# Response of the optimum pH in a cobalt–picolinate clean

A post-polish clean has to keep dissolved Co²⁺ bound to its picolinate ligand, and I take the fraction of the metal left uncomplexed as the measure of what can redeposit on the wafer. Acid removes the ligand by protonating it, and base removes the metal ion by hydrolysing it. My question is how the best pH between these two losses, and the binding reached there, respond when I change one thing in the bath. For each of seven changes I first predict the sign and the size, and then calculate them.

## Model and conventions

I write $\mathrm{M^{2+}}$ for the cobalt ion and $\mathrm{L^-}$ for the ligand anion. Square brackets denote concentrations divided by 1 mol/L, so all equilibrium constants are pure numbers. The symbol $\log$ is the decimal logarithm, $\mathrm pX=-\log X$, and $h=[\mathrm{H^+}]$. A change of 1 in the logarithm of a constant is one decade. The model has three equilibria, namely complex formation, dissociation of the protonated ligand and first hydrolysis of the metal:

$$K=\frac{[\mathrm{ML^+}]}{[\mathrm{M^{2+}}][\mathrm{L^-}]},\qquad K_a=\frac{h[\mathrm{L^-}]}{[\mathrm{HL}]},\qquad K_h=\frac{h[\mathrm{MOH^+}]}{[\mathrm{M^{2+}}]}.$$

The results hold under these premises:

- The bath is at equilibrium, and a buffer that binds neither metal nor ligand holds the pH at the value I set.
- The metal stays divalent and dissolved. Metal and ligand form no species besides those in the three equilibria.
- The activity of water is 1, and so are all activity coefficients until change 7.
- The metal is a trace, meaning that I take the limit in which the complex uses up a vanishing share of the total ligand $C_L$.

As baseline I assume the round values $\log K$ = 6, $\mathrm pK_a$ = 5.5 and $\mathrm pK_h$ = 9.5 at 298 K, and I dose the ligand at 0.001 mol/L. Every number below belongs to this model and is no measured property of cobalt or picolinate.

## The result I reason from

The metal outside the complex is $[\mathrm M']=[\mathrm{M^{2+}}]+[\mathrm{MOH^+}]=\alpha_M[\mathrm{M^{2+}}]$, and the ligand outside it is $[\mathrm L']=[\mathrm{L^-}]+[\mathrm{HL}]=\alpha_L[\mathrm{L^-}]$. The conditional constant is the formation constant written for these two pools:

$$K'=\frac{[\mathrm{ML^+}]}{[\mathrm M'][\mathrm L']}=\frac{K}{\alpha_L\alpha_M},\qquad \alpha_L=1+\frac{h}{K_a},\qquad \alpha_M=1+\frac{K_h}{h}.\tag{1}$$

For a trace of metal $[\mathrm L']=C_L$, so the uncomplexed fraction is

$$u=\frac{[\mathrm M']}{[\mathrm M']+[\mathrm{ML^+}]}=\frac{1}{1+K'C_L}.\tag{2}$$

The smallest $u$ therefore goes with the largest $K'$. To find it I define $r=\sqrt{K_h/K_a}$ and $x=\ln 10\,[\mathrm{pH}-(\mathrm pK_a+\mathrm pK_h)/2]$. Then $h/K_a=re^{-x}$ and $K_h/h=re^{x}$, and

$$\alpha_L\alpha_M=1+r^2+2r\cosh x=(1+r)^2+4r\sinh^2(x/2).\tag{3}$$

The last term vanishes at $x=0$ and is positive elsewhere, which fixes the position and the height of the peak:

$$\mathrm{pH}^\ast=\frac{\mathrm pK_a+\mathrm pK_h}{2},\qquad K'_{\max}=\frac{K}{\left(1+\sqrt{K_h/K_a}\right)^2}.\tag{4}$$

Solving (3) for the two values of $x$ at which $K'$ equals a chosen level $K_t<K'_{\max}$ gives the width of the pH interval in which $K'\ge K_t$:

$$W_t=\frac{4}{\ln10}\,\operatorname{arsinh}\sqrt{\frac{K/K_t-(1+r)^2}{4r}}.\tag{5}$$

I call the interval at half height, $K_t=K'_{\max}/2$, the plateau, and write $W$ for its width. There the square root equals $(1+r)/(2\sqrt r)$. Since $\operatorname{arsinh}z$ approaches $\ln 2z$ at large $z$, $W$ approaches the gap $\mathrm pK_h-\mathrm pK_a$ as $r\to0$.

For the predictions I need the protonated share of the ligand pool, $f_L=h/(h+K_a)$, and the hydrolysed share of the metal pool, $f_M=K_h/(h+K_h)$. Differentiating the logarithm of (1) gives

$$d\log K'=d\log K-f_L\,d\mathrm pK_a+f_M\,d\mathrm pK_h+(f_L-f_M)\,d\mathrm{pH}.\tag{6}$$

Both shares lie between 0 and 1, so the slope of $\log K'$ against pH is smaller than 1 in magnitude. At the optimum the two shares are equal, with the common value $f^\ast=r/(1+r)$. If I retune the pH so as to stay on the peak, the last term of (6) drops out:

$$d\log K'_{\max}=d\log K+f^\ast\,(d\mathrm pK_h-d\mathrm pK_a).\tag{7}$$

The position thus follows the mean of the two p$K$ values, and the width follows their gap. The height follows $\log K$ with weight 1 and the gap with weight $f^\ast$.

At the baseline the optimum is at pH 7.50, with $r$ = 0.0100 and $f^\ast$ = 0.0099. The peak has $\log K'_{\max}$ = 5.991, the plateau is 4.03 pH units wide, and 0.102 % of the metal is uncomplexed.

## Change 1: I set the pH off the optimum

**Prediction.** Equation (3) is even in $x$, so a step in either direction lowers $K'$, and equal steps lower it by equal factors. For a step of $n$ pH units the larger of the two $\alpha$ factors is $1+10^n r$. Keeping this one and neglecting $r$ beside 1 elsewhere, I estimate $K'/K'_{\max}\approx1/(1+10^n r)$. The two p$K$ values lie two units from the optimum. I therefore expect to lose less than a tenth of $K'$ after one unit and about half after two, and to have about a tenth left after three.

**Calculation.** Equations (1) to (3) give, for either direction:

| Step $n$ | Estimate | $K'/K'_{\max}$ | $u$ (%) |
|---|---|---|---|
| 1 | 0.909 | 0.926 | 0.110 |
| 2 | 0.500 | 0.510 | 0.200 |
| 3 | 0.0909 | 0.0927 | 1.09 |

The estimates differ from the calculated ratios by at most 2.0 %. The loss comes from protonation on the acid side and from hydrolysis on the basic side, and the two are mirror images about the optimum.

## Change 2: I double the ligand dose

**Prediction.** The dose appears nowhere in (1), so neither the position nor the height of the peak moves. It acts through (2), and because $K'C_L$ is large at the optimum I expect $u$ to be about halved there.

The dose also sets the pH range in which a specification is met. I require $u\le u_t$ with $u_t$ = 0.01, which by (2) means $K'\ge K_t=(1/u_t-1)/C_L$. Doubling the dose lowers this level by $\log2$. The table of change 1 shows that the specification is still met two units from the optimum, so the edges of the range lie out on the flanks, where the magnitude of the slope is approaching 1 from below. Each edge must move outward by a little more than $\log 2$, and the range should grow by a little more than 0.602 pH units.

**Calculation.** At the optimum $u$ is multiplied by 0.5003. Equation (5) gives a range of 5.92 pH units before the change and 6.57 after it. The gain of 0.649 units lies above the predicted bound, and the range stays centred on pH 7.50.

## Change 3: I make the ligand more basic at fixed $K$

**Prediction.** I raise $\mathrm pK_a$ by one unit. Protons now compete for the ligand up to a higher pH, so the optimum rises, by half a unit according to (4). The gap closes by one unit, and the plateau should narrow by about that much.

The height falls, because the gap enters (7) with a positive weight. During the change $r$ grows by a factor $\sqrt{10}$, and $f^\ast$ rises steadily from 0.0099 to 0.031. The loss in decades must lie between these two numbers.

A bath held on the acid flank responds differently. At pH 4.5 the protonated share $f_L$ starts at 0.909 and grows during the change. By (6) the loss there must lie between that number and one full decade.

**Calculation.** The optimum moves to pH 8.00, and the plateau narrows to 3.10 units. The peak drops by 0.0184 decade, inside the predicted bracket. At fixed pH the change in $\log K'$ is minus the change in $\log\alpha_L$, which gives a loss of 0.0371 decade at the old optimum and of 0.963 decade at pH 4.5. The same change of ligand thus costs the acidic bath more than fifty times as many decades as it costs a bath kept on the peak.

## Change 4: the more basic ligand also binds more strongly

**Prediction.** I repeat the unit step in $\mathrm pK_a$, but now tie the formation constant to it by $d\log K=b\,d\mathrm pK_a$, with an assumed slope $b$ = 0.5. The constant $K$ scales the whole curve, so position and plateau width are those of change 3. The peak gains $b$ decades less the small loss found there, and the net effect is positive.

At fixed pH, (6) becomes $d\log K'=(b-f_L)\,d\mathrm pK_a$. The sign now depends on the bath: the new ligand wins where the share $f_L$, averaged over the step, is below $b$, and loses where it is above. The share passes through 1/2 at $\mathrm{pH}=\mathrm pK_a$ and is antisymmetric about that point. For $b=1/2$ I therefore expect the two ligands to tie midway between their $\mathrm pK_a$ values.

**Calculation.** The factor $\alpha_M$ is common to both ligands. With $K_a$ the original constant, they tie when $10^b(1+h/K_a)=1+10h/K_a$. For $0<b<1$ this has the solution

$$\mathrm{pH}_{\mathrm{tie}}=\mathrm pK_a+\log\frac{10-10^b}{10^b-1},$$

which is pH 6.00, the predicted midpoint. The peak rises by 0.482 decade. At pH 4.5, however, $K'$ falls by 0.463 decade. In this acidic bath the ligand with the larger formation constant leaves more of the metal uncomplexed.

## Change 5: I make the metal ion hydrolyse more easily

**Prediction.** I lower $\mathrm pK_h$ by two units and keep $K$ and $K_a$. Hydrolysis now sets in at a lower pH, so the optimum falls by one unit and the plateau narrows from its basic side. The ratio $r$ grows tenfold, and $f^\ast$ rises to 0.091. Applying (7) over two units brackets the loss of height between 0.020 and 0.18 decade.

If I leave the pH at its old setting, it coincides with the new $\mathrm pK_h$. Half of the uncomplexed metal is then hydrolysed and $\alpha_M=2$, so I expect $K'$ to be about halved.

**Calculation.** The optimum moves to pH 6.50, the plateau shrinks to 2.29 units, and the peak drops by 0.074 decade. At the old setting $K'$ is multiplied by 0.505, a loss of 0.297 decade. Retuning the pH recovers the difference, 0.223 decade. If the gap closed altogether, $r$ would be 1 and (4) would leave a peak of $K/4$.

## Change 6: I warm the bath

**Prediction.** I go from 298 K to 333 K, with the pH read at the bath temperature. I assume constant reaction enthalpies of $\Delta H_K$ = −20 kJ/mol for complex formation, $\Delta H_a$ = 20 kJ/mol for ligand dissociation and $\Delta H_h$ = 50 kJ/mol for hydrolysis. Integrating the van 't Hoff equation from $T_0$ to $T_1$, with $R$ the gas constant, changes the logarithm of each constant by $\theta\,\Delta H$, where

$$\theta=\frac{1}{R\ln10}\left(\frac1{T_0}-\frac1{T_1}\right).$$

Both proton-releasing reactions are endothermic in the model, so both p$K$ values fall and the optimum falls with them. Hydrolysis has the larger enthalpy, so the gap closes as well. Complex formation is exothermic, so $K$ falls. Equation (4), and (7) taken to first order, give

$$\Delta\mathrm{pH}^\ast=-\tfrac12\theta(\Delta H_a+\Delta H_h),\qquad \Delta\log K'_{\max}\approx\theta\,[\Delta H_K+f^\ast(\Delta H_a-\Delta H_h)].$$

Both contributions to the height are negative, and the small weight $f^\ast$ leaves $\Delta H_K$ in control. I predict a loss of 0.374 decade, enough to more than double $u$.

**Calculation.** In the warm bath $\log K$ = 5.632, $\mathrm pK_a$ = 5.132 and $\mathrm pK_h$ = 8.579. The optimum falls to pH 6.86, and the plateau narrows to 3.51 units. The peak drops by 0.376 decade, which differs from the prediction by 0.57 %, and $u$ at the new optimum is 2.37 times its baseline value. The shift of the optimum is set by $\Delta H_a$ and $\Delta H_h$, while more than nine tenths of the loss of height comes from $\Delta H_K$.

## Change 7: I add an inert salt

**Prediction.** The salt forms no complexes, and I let it give a species of charge number $z$ the activity coefficient $\log\gamma_z=-z^2g$. This is the Debye–Hückel dependence on charge, with an assumed strength $g$ = 0.1. I now take $h$ to be the proton activity, so that pH is on the activity scale, and the baseline constants to be ratios of activities. Equations (1) to (7) keep their form if I replace

$$K\to K\gamma_2,\qquad K_a\to K_a/\gamma_1,\qquad K_h\to K_h\gamma_2/\gamma_1.$$

In the first of these the coefficients of the singly charged ligand and complex have cancelled. The salt stabilises the doubly charged ion most, so it opposes both complexation and hydrolysis, and it favours $\mathrm{L^-}$ over neutral HL. In numbers, $\log K$ falls by $4g$, $\mathrm pK_a$ falls by $g$, and $\mathrm pK_h$ rises by $3g$.

The optimum should therefore rise by $g$, and the plateau should widen by about $4g$. To first order, (7) gives a loss of height of $4g(1-f^\ast)$, which is 0.396 decade. I expect a peak that is broader but lower.

**Calculation.** With the replaced constants the optimum is at pH 7.60, and the plateau is 4.42 units wide. The peak drops by 0.397 decade, and $u$ at the new optimum is 2.49 times its baseline value.

The shift of the optimum depends on the pH scale. Since $h=\gamma_1[\mathrm{H^+}]$, the concentration scale reads $-\log[\mathrm{H^+}]=\mathrm{pH}-g$, which cancels the shift of $+g$. For a divalent metal and a singly charged ligand with these activity coefficients, the optimum proton concentration is unchanged by the salt.

## Which losses retuning can recover

Changes 3 to 7 alter the constants, and I compare them by the shift of the optimum, the change in peak height and the change in $\log K'$ for a bath left at pH 7.50.

| Change | $\Delta\mathrm{pH}^\ast$ | $\Delta\log K'_{\max}$ | $\Delta\log K'$ at the old pH |
|---|---|---|---|
| 3: more basic ligand | 0.50 | -0.018 | -0.037 |
| 4: more basic, stronger ligand | 0.50 | 0.482 | 0.463 |
| 5: easier hydrolysis | -1.00 | -0.074 | -0.297 |
| 6: warmer bath | -0.64 | -0.376 | -0.396 |
| 7: added salt | 0.10 | -0.397 | -0.397 |

The difference between the last two columns is what I gain by moving the pH to the new optimum. For easier hydrolysis this is about three quarters of the loss, because the old setting has ended up near the edge of the plateau. For warming and for salt it is less than a tenth, because those losses sit mainly in $K$, which scales $K'$ by the same factor at every pH. There I restore the baseline $u$ through the dose: by (2) the product $K'C_L$ must be kept, so at the new optimum I need 2.38 times as much ligand in the warm bath and 2.49 times as much in the salted one.

The logarithm of the conditional constant, $\log K'$, is plotted from (1) against pH for the baseline ($\log K$ = 6, $\mathrm pK_a$ = 5.5, $\mathrm pK_h$ = 9.5) and for each of changes 3 to 7, with the old setting of pH 7.50 marked. Easier hydrolysis pulls the basic flank inward and leaves the old setting well down the slope, whereas warming and salt lower the peak but leave that setting near the top. A more basic ligand pulls the acid flank inward, and although the stronger binding of change 4 lifts the peak above the baseline, its curve lies under the baseline below pH 6.00.

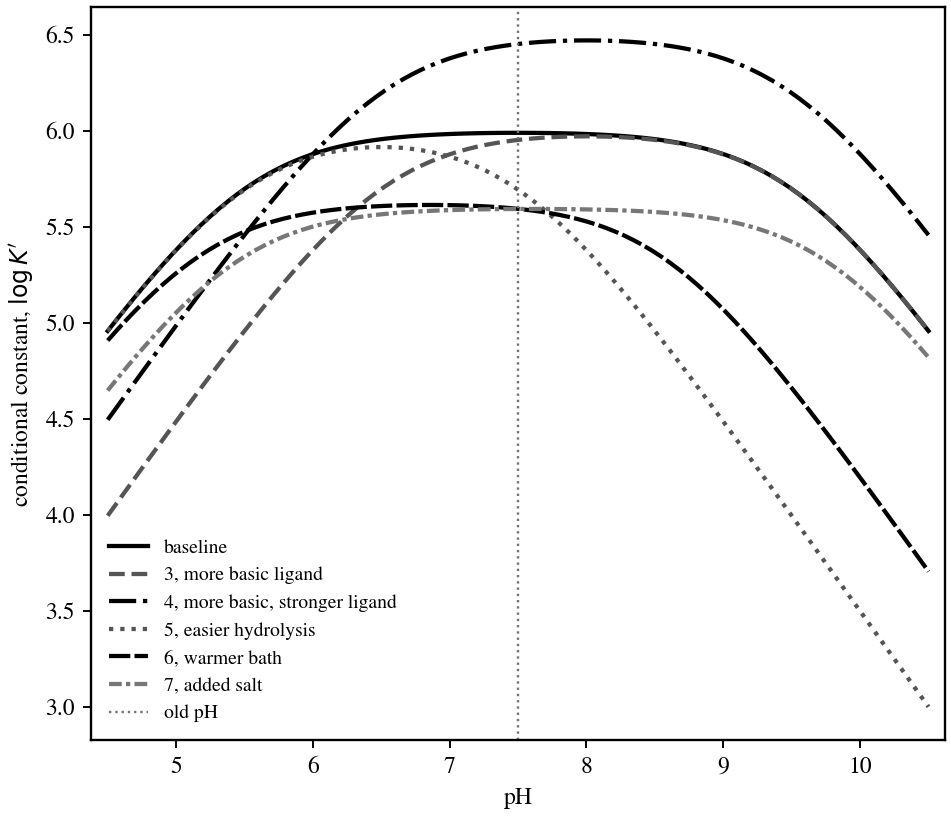

